# A pocket formula for the ²E level of a d³ ion

You are screening octahedral d³ ions and need the energy of the doublet $^2E$ above the ground level $^4A_2$. The interelectronic repulsion parameters are $B=700\ \mathrm{cm^{-1}}$ and a $C$ that varies between candidates, with $C/B$ from 3.5 to 6. The ligand-field splitting is $\Delta=20000\ \mathrm{cm^{-1}}$. These are model values.

**Need:** one formula for all candidates, within 5 % of a full diagonalization in the d³ shell. The starting point is the strong-field result $9B+3C$, the cost of undoing the parallel spins in $t_2^3$.

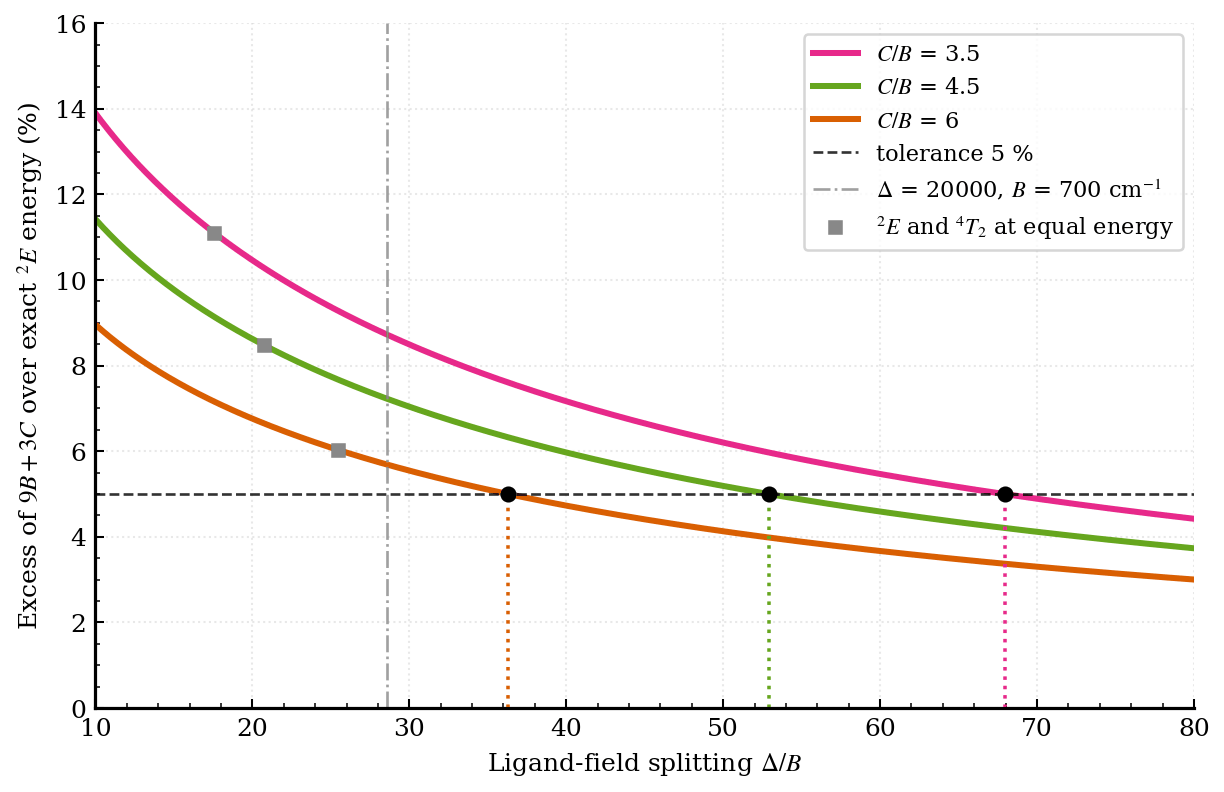

## Choosing the method

Go up the dash-dotted line, which marks your ions. It meets all three curves above the 5 % tolerance, so the plain formula fails for every candidate. A stronger field would help, but the worst case sets the requirement: follow the magenta dotted line down to the axis and multiply by $B$. The splitting needed is more than twice the one you have.

The error has a useful regularity, however: it is always an excess. Mixing with other configurations pushes $^2E$ below its strong-field energy. On the dash-dotted line the excess is about 8.7 % for magenta and 5.7 % for orange, so the lowering is

$$19.5B-\frac{19.5B}{1.087}\approx1.6B,\qquad 27B-\frac{27B}{1.057}\approx1.5B .$$

The lowering itself hardly changes. The percentage falls with $C/B$ mainly because the level it is compared with lies higher.

An excess confined to so narrow a band can be removed with one constant. **Choose**

$$E(^2E)\approx\frac{9B+3C}{1.07}.$$

## Margin and range

At your splitting, the remaining error is $1.087/1.07-1=+1.6\,\%$ at the magenta end and $1.057/1.07-1=-1.2\,\%$ at the orange end. At least 3.4 percentage points of the tolerance stay unused.

How far can $\Delta/B$ move? The corrected formula stays within 5 % while the plotted excess lies between

$$1.07\times0.95-1=1.7\,\%\quad\text{and}\quad1.07\times1.05-1=12.4\,\%.$$

No curve drawn reaches the lower bound, and only magenta exceeds the upper one, at the far left. The formula therefore serves from $\Delta/B\approx14$ to the end of the plot at 80, for all three ratios.

For a 2 % tolerance, the permitted excess shrinks to 4.9–9.1 %. Now magenta sets the lower limit of $\Delta/B$ and orange the upper. Read off both: your ions still fit, but they sit nearer the lower limit.

These margins measure agreement with the diagonalization, which assumes a perfect octahedral field and no spin–orbit coupling. Agreement with a measured spectrum needs its own allowance.